Dear Nadia,

The blind branch of your chamber-clean line holds NF₃ at a uniform initial mole fraction x₀ = 0.01, and you want the purge time that brings its mean fraction X down to X* = 10⁻⁵. The branch has length L = 30 cm. I take the diffusion coefficient of NF₃ in the purge gas as D = 0.1 cm²/s, an assumed value, so the times below are the model's.

Premises: the gas in the branch is dilute, stagnant and at constant, uniform temperature and pressure. The walls neither absorb nor release NF₃. With z measured from the mouth (z = 0) to the closed end (z = L), the fraction x(z,t) obeys

∂x/∂t = D ∂²x/∂z².

The main stream is free of NF₃ and sweeps the mouth well enough to hold x(0,t) = 0.

WRONG ATTEMPT (the answer below is false)

(1) Set x(0,t) = 0 and x(L,t) = 0.
(2) The slowest mode is then x = (4x₀/π) sin(πz/L) exp(−π²Dt/L²).
(3) Its mean over the branch is X = (8x₀/π²) exp(−π²Dt/L²).
(4) Setting X = X* gives t = [L²/(π²D)] ln[8x₀/(π²X*)] = 6110 s.

THE SYMPTOM

Let c be the total molar concentration. The flux −cD ∂x/∂z from line (2), taken at z = L, is

+(4cDx₀/L) exp(−π²Dt/L²).

This is positive, so NF₃ flows out through the solid end. The flux out of the mouth has the same size, so half the loss in this mode passes through the wall.

THE FAULTY LINE

It is line (1). The condition x(L,t) = 0 describes a second swept mouth. A closed end demands zero flux: ∂x/∂z = 0 at z = L.

THE MENDED DERIVATION

Modes sin(kz) vanish at the mouth. Zero flux at the end requires cos(kL) = 0, so kₙ = (2n+1)π/(2L) with n = 0, 1, 2, …

Since ∫₀ᴸ sin²(kₙz) dz = L/2, the uniform start gives the coefficients

(2x₀/L) ∫₀ᴸ sin(kₙz) dz = 4x₀/[(2n+1)π].

The mean of sin(kₙz) over the branch is 2/[(2n+1)π]. Hence

X/x₀ = (8/π²) Σₙ exp[−(2n+1)²π²Dt/(4L²)]/(2n+1)².

At late times the n = 0 term remains:

X/x₀ = (8/π²) exp[−π²Dt/(4L²)].

Because (2n+1)² − 1 ≥ 8 for n ≥ 1, the dropped terms add at most a fraction (π²/8 − 1) exp(−2π²Dt/L²) of the kept one. At the wrong purge time this bound is already down to 3.6 × 10⁻⁷, and it falls further with time.

THE SIZE OF THE ERROR

The required time is

t = [4L²/(π²D)] ln[8x₀/(π²X*)] = 2.44 × 10⁴ s,

four times the wrong answer. If you stop at 6110 s, the mean fraction is still 0.00152, which is 152 times your target.

The purge time t is plotted against the target mean fraction X*, from the mended formula and from line (4), with L = 30 cm, D = 0.1 cm²/s and x₀ = 0.01 held fixed. The mended time is four times the wrong one at every target. The horizontal line marks the wrong purge time for your target; it meets the mended curve only at a mean fraction of 0.00152.

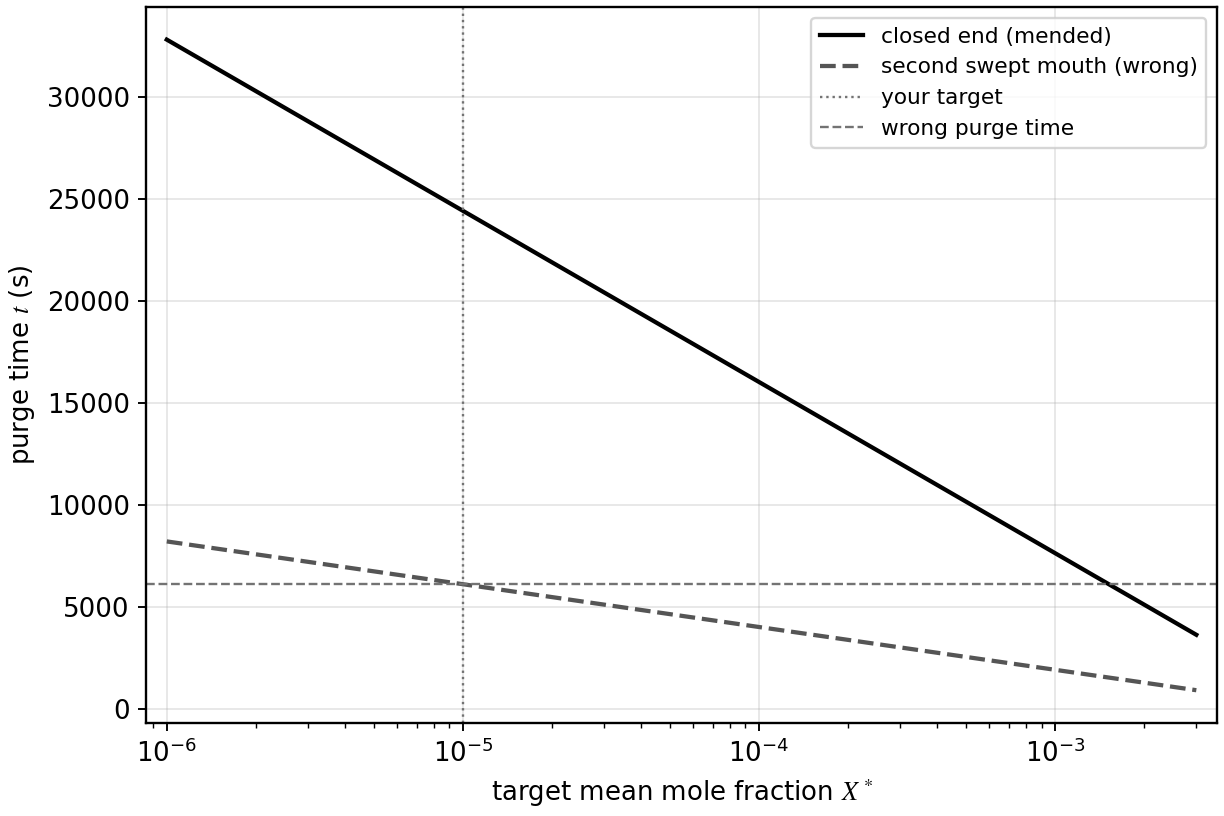

The main-stream flow rate does not appear in t. With x = 0 already held at the mouth, the branch still stagnant and D unchanged, extra flow cannot shorten this purge. A shorter branch can: t scales as L², so halving L cuts the time to a quarter.